## Kick-out and vacancy contributions to substitutional gold diffusion

Gold in dislocation-free silicon at 900 °C is modelled as mobile interstitials Au$_i$ and immobile substitutional atoms Au$_s$. They exchange by

$$\mathrm{Au}_i \rightleftharpoons \mathrm{Au}_s + I, \qquad \mathrm{Au}_i + V \rightleftharpoons \mathrm{Au}_s ,$$

where $I$ is a silicon self-interstitial and $V$ a vacancy. The premises are:

- Both reactions are in local equilibrium, with dilute mass action.
- Au$_i$ is everywhere at its equilibrium concentration.
- The defects are neutral, have constant diffusivities $D_I$ and $D_V$, and have no sources or sinks in the bulk other than these reactions and mutual recombination.

The superscript eq marks equilibrium concentrations, and $s=C_s/C_s^{eq}$. Mass action then gives

$$\frac{C_I}{C_I^{eq}}=\frac1s,\qquad \frac{C_V}{C_V^{eq}}=s .$$

The question is which defect contributes more to the effective diffusivity of Au$_s$.

### Wrong attempt

**This derivation is wrong.** Forming Au$_s$ releases an $I$ or consumes a $V$, so the normalised balance is written as

$$\frac{\partial s}{\partial t}=\frac{\partial}{\partial x}\left[D_V\frac{\partial}{\partial x}\frac{C_V}{C_V^{eq}}-D_I\frac{\partial}{\partial x}\frac{C_I}{C_I^{eq}}\right]. \tag{W}$$

Inserting the mass-action ratios gives

$$D_{wrong}=D_V+\frac{D_I}{s^2},$$

so self-interstitials would dominate below $C_{wrong}=C_s^{eq}\sqrt{D_I/D_V}$.

### Symptom

Let $C_I^{eq}$ and $C_V^{eq}$ tend to zero at fixed $s(x)$, $D_I$ and $D_V$. Both defect fluxes vanish, so the exchange they limit must stop. Yet $D_{wrong}$ does not change.

### Faulty line

The fault is in (W). Atoms are conserved, and normalised concentrations with different reference values are not interchangeable counts of atoms. Each defect term lacks its weight, $C_V^{eq}/C_s^{eq}$ or $C_I^{eq}/C_s^{eq}$.

### Mended derivation

Let $R_k$ and $R_F$ be the net rates at which the two reactions form Au$_s$, and $G$ the net recombination rate of $I$ with $V$:

$$\begin{aligned}
\partial_t C_s&=R_k+R_F,\\
\partial_t C_I&=D_I\,\partial_x^2C_I+R_k-G,\\
\partial_t C_V&=D_V\,\partial_x^2C_V-R_F-G .
\end{aligned}$$

In the combination $C_s+C_V-C_I$ all reaction rates cancel:

$$\partial_t(C_s+C_V-C_I)=\partial_x\left(D_V\,\partial_xC_V-D_I\,\partial_xC_I\right).$$

With $C_V=C_V^{eq}C_s/C_s^{eq}$ and $C_I=C_I^{eq}C_s^{eq}/C_s$, the left side becomes

$$\left(1+\frac{C_V^{eq}}{C_s^{eq}}+\frac{C_I^{eq}C_s^{eq}}{C_s^2}\right)\partial_tC_s .$$

When the last two terms in the bracket are much smaller than 1, $\partial_tC_s=\partial_x(D_{eff}\,\partial_xC_s)$ with

$$\boxed{D_{eff}=\frac{D_VC_V^{eq}}{C_s^{eq}}+\frac{D_IC_I^{eq}C_s^{eq}}{C_s^2}}$$

Equating the two contributions gives the crossover

$$C_\times=C_s^{eq}\sqrt{\frac{D_IC_I^{eq}}{D_VC_V^{eq}}} .$$

Self-interstitials dominate below $C_\times$, vacancies above it.

### Size of the error

The model uses these assumed parameters at 900 °C:

| Species | Diffusivity (cm²/s) | Equilibrium concentration (cm⁻³) |
|---|---:|---:|
| $I$ | 10⁻⁶ | 10¹¹ |
| $V$ | 4 × 10⁻⁹ | 5 × 10¹³ |
| Au$_s$ | 0 | 2 × 10¹⁵ |

| Quantity | Wrong | Mended |
|---|---:|---:|
| Crossover (cm⁻³) | 3.16 × 10¹⁶ | 1.41 × 10¹⁵ |
| Crossover divided by $C_s^{eq}$ | 15.8 | 0.707 |
| Diffusivity at $C_s=C_s^{eq}$ (cm²/s) | 1.00 × 10⁻⁶ | 1.50 × 10⁻¹⁰ |

At the mended crossover the two neglected terms sum to 0.0251. The wrong crossover is too high by the factor $\sqrt{C_V^{eq}/C_I^{eq}}=$ 22.4, and the wrong diffusivity at $C_s^{eq}$ is too high by a factor of 6690.

The error also reverses a conclusion. The wrong crossover lies above $C_s^{eq}$, which would make self-interstitials dominant all the way up to $C_s^{eq}$. In the mended model, vacancies dominate between $C_\times$ and $C_s^{eq}$.

Equating the two contributions, the step that gives the crossover, is shown in the figure as the point where the self-interstitial share of the diffusivity falls to one half. The share is plotted against $C_s$ for the wrong and the mended formula, with the diffusivities and equilibrium concentrations fixed at their assumed values for 900 °C. The mended curve passes one half below $C_s^{eq}$ and the wrong one only above it; at $C_s^{eq}$ itself the shares are 0.333 and 0.996, respectively.

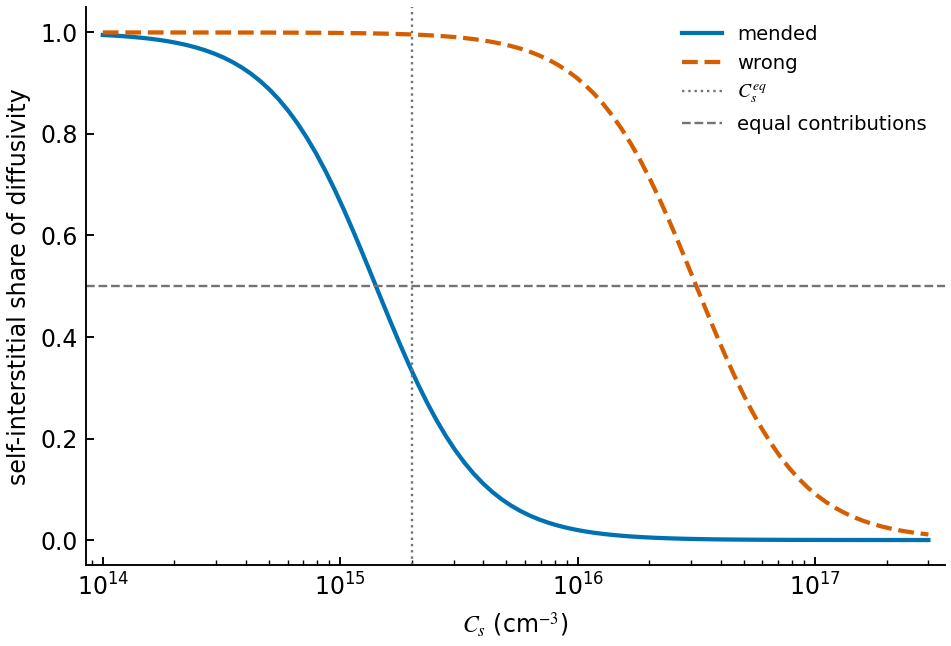

